# When is a simple tilt formula good enough?

A metal contact sits midway between two lines. Its random displacement is Gaussian with spread $\sigma$. In this idealized model, it fails only at displacements $\pm X$. To simulate these failures efficiently, half the draws are shifted by $+\theta\sigma^2$ and half by $-\theta\sigma^2$. The best tilt $\theta$ minimizes the mismatch between draws and failures,

$$D(\theta)-D(0)=\tfrac12\theta^2\sigma^2-\ln\cosh(\theta X).$$

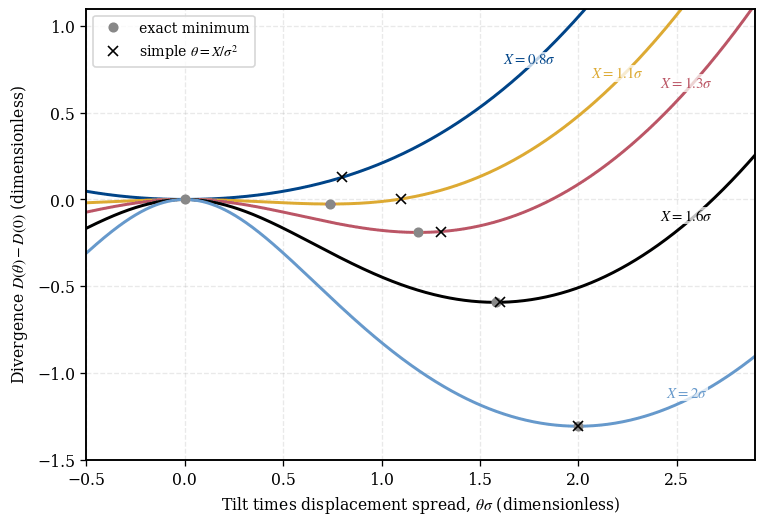

**Exercise.** Accept the simple formula if it overshoots the exact tilt by at most 5%.

(a) Between which two neighbouring curves does it become acceptable?

(b) Calculate the limiting $X/\sigma$.

## Solution

**(a)** Compare the horizontal positions of cross and grey dot. On the salmon curve they are about 1.30 and 1.19, an overshoot of 9–10%. On the black curve they nearly coincide, about 1% apart. The limit lies between $X=1.3\sigma$ and $1.6\sigma$.

**(b)** Setting $dD/d\theta=0$ gives $\theta\sigma^2=X\tanh(\theta X)$, so

$$\frac{\theta_{\rm simple}}{\theta}=\frac1{\tanh(\theta X)}=1.05.$$

Hence $\theta X=\tfrac12\ln41=1.857$. Multiplying the minimum condition by $X/\sigma^2$ gives

$$\frac{X^2}{\sigma^2}=\frac{\theta X}{\tanh(\theta X)}=1.857\times1.05=1.95.$$

The formula is acceptable for $X\gtrsim1.40\sigma$. Farther out, $\tanh(\theta X)$ approaches 1 and the error keeps shrinking.